## Appendix A. Correlation ceiling on the benefit of doubled vias

This appendix derives the failure probability of two redundant vias whose failures are correlated, and shows that a positive correlation coefficient $\rho$ limits the improvement over a single via to $1/\rho$. The bound is then carried over to the yield of a stack, and $\rho$ is calculated for hybrid-bond pads that can lie under a common void.

### A.1 Premises and conventions

A *link* is an electrical connection between two stacked dies, made by one via or by two vias in parallel. The word *via* covers both a through-silicon via and a hybrid-bond pad. The premises are as follows.

1. Each via is either open or conducting, and an open is the sole failure mode of the model. The indicator $X_i$ equals 1 if via $i$ is open and 0 if it conducts.
2. A doubled link fails when both of its vias are open and works otherwise.
3. Each via of the pair is open with probability $p$, where $0<p<1$. The via of a single link is open with the same probability.
4. The dependence within a pair is measured by the Pearson correlation coefficient of the indicators,

$$
\rho=\frac{\mathrm E[X_1X_2]-\mathrm E[X_1]\,\mathrm E[X_2]}{\sqrt{\operatorname{Var}X_1\,\operatorname{Var}X_2}}, \tag{A1}
$$

where $\mathrm E$ denotes the expectation.

We write $P_{jk}$ for the probability that $X_1=j$ and $X_2=k$. By premise 2 the doubled link fails with probability $P_{11}$. The *improvement factor* is the ratio of the failure probabilities of the single and the doubled link, $G=p/P_{11}$.

### A.2 Failure probability of the pair

An indicator takes the values 0 and 1, so $X_i^2=X_i$. Premise 3 then gives $\mathrm E[X_i^2]=\mathrm E[X_i]=p$, and

$$
\operatorname{Var}X_i=\mathrm E[X_i^2]-\mathrm E[X_i]^2=p(1-p).
$$

This variance is positive, so $\rho$ is defined. The product $X_1X_2$ equals 1 when both vias are open and 0 otherwise, whence $\mathrm E[X_1X_2]=P_{11}$. Substitution in (A1) gives $\rho=(P_{11}-p^2)/[p(1-p)]$, or

$$
P_{11}=p^2+\rho\,p(1-p). \tag{A2}
$$

The first term is the result for independent vias. The second is the covariance, which at fixed nonzero $\rho$ is of first order in $p$.

The other three probabilities follow from the marginals, $P_{10}+P_{11}=P_{01}+P_{11}=p$, and from the requirement that all four add up to 1:

$$
P_{10}=P_{01}=(1-\rho)\,p(1-p),\qquad P_{00}=(1-p)^2+\rho\,p(1-p). \tag{A3}
$$

Thus $p$ and $\rho$ fix the whole joint distribution, whatever mechanism causes the correlation. The four probabilities are non-negative when

$$
-\min\!\left(\frac{p}{1-p},\frac{1-p}{p}\right)\le\rho\le1 .
$$

Every $\rho$ between 0 and 1 is therefore compatible with every $p$, and the limit $p\to0$ can be taken at fixed positive $\rho$.

### A.3 The bound on the improvement

Dividing (A2) by $p$ gives the conditional probability that the second via is open when the first is open:

$$
\Pr(X_2=1\mid X_1=1)=\frac{P_{11}}{p}=\rho+(1-\rho)\,p .
$$

Since $\rho\le1$, the last term is non-negative and this probability is at least $\rho$. That is the correlation floor, $P_{11}\ge\rho p$. For $\rho>0$, taking reciprocals gives the main result:

$$
\boxed{\,G=\frac{1}{\rho+(1-\rho)\,p}\le\frac1\rho\,} \tag{A4}
$$

At $\rho=1$ the two vias fail together and $G=1$. For $0<\rho<1$ the inequality is strict, and

$$
\frac{\partial G}{\partial p}=-\frac{1-\rho}{[\rho+(1-\rho)p]^2}<0,\qquad \lim_{p\to0}G=\frac1\rho .
$$

As $p$ falls, $G$ rises monotonically towards $1/\rho$, so no smaller bound holds for all $p$. For $\rho=0$, by contrast, $G=1/p$ grows without limit.

The relative distance from the ceiling is

$$
1-\rho G=\frac{(1-\rho)\,p}{\rho+(1-\rho)\,p}\le\frac{(1-\rho)\,p}{\rho}.
$$

Once $p$ is small compared with $\rho$, a further reduction of $p$ lowers the failure probabilities of single and doubled links in nearly the same proportion.

How far can more reliable vias raise the benefit of doubling? The plot shows $G$ from (A4) against $p$, on logarithmic axes, for independent vias and for $\rho$ fixed at 0.01, 0.1 and 0.5. For independent vias $G=1/p$ keeps growing as $p$ falls, whereas each correlated curve bends away from that line and levels off at its ceiling $1/\rho$ once $p$ is well below $\rho$.

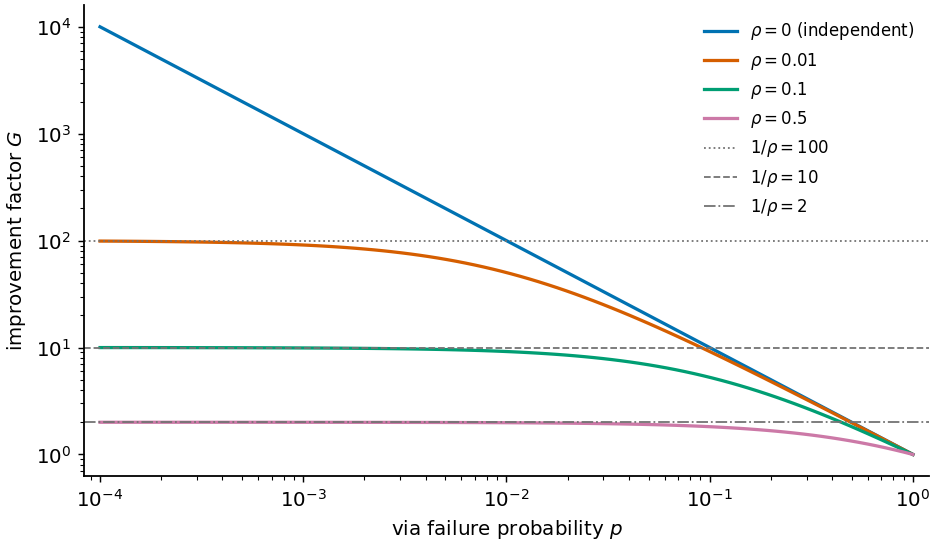

Equation (A4) also gives a design condition. A target $G\ge G_*$, with $G_*>1$, is equivalent to $p+\rho(1-p)\le1/G_*$, that is, to

$$
\rho\le\frac{1/G_*-p}{1-p}. \tag{A5}
$$

The right-hand side is smaller than $1/G_*$ and tends to that value as $p\to0$.

### A.4 Unequal vias

Premise 3 can be relaxed. Let the two failure probabilities satisfy $0<p_1\le p_2<1$, and let $\rho>0$. The steps of Section A.2 now give

$$
P_{11}=p_1p_2+\rho\sqrt{p_1(1-p_1)\,p_2(1-p_2)} .
$$

Division by $p_1$ yields

$$
\frac{P_{11}}{p_1}=p_2+\rho\,(1-p_2)\sqrt{\frac{p_2(1-p_1)}{p_1(1-p_2)}} .
$$

The square root is at least 1, because $p_2\ge p_1$ and $1-p_1\ge1-p_2$. Hence $P_{11}/p_1\ge\rho+(1-\rho)p_2\ge\rho$. The improvement over the better of the two vias, $p_1/P_{11}$, obeys the same ceiling $1/\rho$. The remaining sections return to equal vias.

### A.5 Consequence for yield

Suppose that a stack contains $N$ links, that different links fail independently, and that the stack works when all its links work and fails otherwise. The yields with single and with doubled links are

$$
Y_1=(1-p)^N,\qquad Y_2=(1-P_{11})^N .
$$

By (A2) the survival probability of a pair factorises:

$$
1-P_{11}=(1-p)\,[1+(1-\rho)p].
$$

The inequality $\ln(1+z)\le z$, valid for $z>-1$, can be applied first with $z=(1-\rho)p$ and then with $z=-p$:

$$
\ln[1+(1-\rho)p]\le(1-\rho)\,p\le-(1-\rho)\ln(1-p).
$$

Adding $\ln(1-p)$ to the outer members gives $\ln(1-P_{11})\le\rho\ln(1-p)$. Multiplying by $N$ and exponentiating, we obtain

$$
Y_2\le Y_1^{\rho}. \tag{A6}
$$

For $\rho>0$, doubling every via thus divides the logarithmic yield loss $-\ln Y$ by at most $1/\rho$.

### A.6 Correlation produced by a common void

To relate $\rho$ to a layout, consider a model bond interface with three further premises. Voids are discs of one radius $a$, which may overlap. Their centres form a homogeneous Poisson process of areal density $n$. The two pads are points a distance $s$ apart, each open if a void covers it and conducting otherwise.

A pad conducts when no void centre lies in the disc of radius $a$ around it. A region of area $A$ contains no centre with probability $e^{-nA}$, so

$$
1-p=e^{-\lambda},\qquad \lambda=n\pi a^2 . \tag{A7}
$$

For $s<2a$ the discs around the two pads overlap in a lens, and a void centred in this lens covers both pads. The lens consists of two circular segments, each cut off by a chord at distance $s/2$ from the centre of its disc. With $x=s/(2a)$, the lens occupies a fraction

$$
g=\frac4\pi\int_x^1\sqrt{1-t^2}\,dt=\frac2\pi\left(\arccos x-x\sqrt{1-x^2}\right) \tag{A8}
$$

of one disc. The integrand is positive, so $g$ decreases from 1 at $s=0$ to 0 at $s=2a$. For larger separations $g=0$.

Both pads conduct when the union of the two discs, of area $\pi a^2(2-g)$, contains no centre. Therefore $P_{00}=e^{-\lambda(2-g)}$. Solving the second of equations (A3) for $\rho$ and using (A7) gives

$$
\rho=\frac{e^{-\lambda(2-g)}-e^{-2\lambda}}{e^{-\lambda}\,(1-e^{-\lambda})}=\frac{e^{\lambda g}-1}{e^{\lambda}-1}. \tag{A9}
$$

As $n\to0$, $p$ vanishes while $\rho$ tends to $g$. Making voids rarer therefore does not remove the correlation between pads less than $2a$ apart.

Although $\rho$ depends on $n$, the geometry supplies a ceiling that does not. A centre in the lens suffices to open both pads, so $P_{11}\ge1-e^{-\lambda g}$. This expression is concave in $g$ and equals 0 at $g=0$ and $p$ at $g=1$, so it is at least $gp$. For $g>0$ it follows that $G\le1/g$ at every void density.

Since $e^\lambda-1=p/(1-p)$, equation (A9) can be inverted to give the overlap that produces a prescribed correlation:

$$
g=\frac1\lambda\ln\!\left(1+\frac{\rho\,p}{1-p}\right). \tag{A10}
$$

Equation (A8) then fixes the separation. If all pads belonging to different links are at least $2a$ apart, the discs of different links do not overlap. Poisson counts in disjoint regions are independent, so the independence premise of Section A.5 is then satisfied.

### A.7 Numerical illustration

Take two adjacent hybrid-bond pads whose exposure to a common void gives a correlation $\rho$ of 0.5. Assume a pad failure probability $p$ of 1.0 × 10⁻⁶, a void radius $a$ of 5 µm, and 1.0 × 10⁶ links spaced so as to be independent. These three values are assumed parameters, and the results belong to the model.

Equation (A7) gives a void density of 1.27 cm⁻². Equation (A10) gives an overlap fraction of 0.500, which by (A8) corresponds to a pad separation of 4.04 µm.

By (A2) the pair fails with probability 5.00 × 10⁻⁷, which is 5.00 × 10⁵ times the value $p^2$ for independent pads. The improvement factor is 1.999998, against the ceiling $1/\rho$ of 2. The yield rises from 0.368 to 0.607, and the bound (A6) is 0.607.

For a target improvement $G_*$ of 10, condition (A5) requires a correlation of at most 0.100. By (A10) and (A8) this requires a separation of at least 8.05 µm. The table compares the layouts at the same void density.

| Link | Separation (µm) | Correlation | Link failure probability | Improvement | Yield |
|---|---|---|---|---|---|
| Single pad | – | – | 1.00 × 10⁻⁶ | 1 | 0.367879 |
| Adjacent pair | 4.04 | 0.500 | 5.00 × 10⁻⁷ | 2.00 | 0.606530 |
| Pair meeting the target | 8.05 | 0.100 | 1.00 × 10⁻⁷ | 10 | 0.904837 |
| Pair with $s\ge2a$ | ≥ 10 | 0 | 1.00 × 10⁻¹² | 1.00 × 10⁶ | 0.999999 |

At the separation of the adjacent pair, no reduction of the void density raises the improvement above $1/g$, which is 2.00. Moving the same two pads at least one void diameter apart removes the correlation and raises the improvement to $1/p$, which is 1.00 × 10⁶.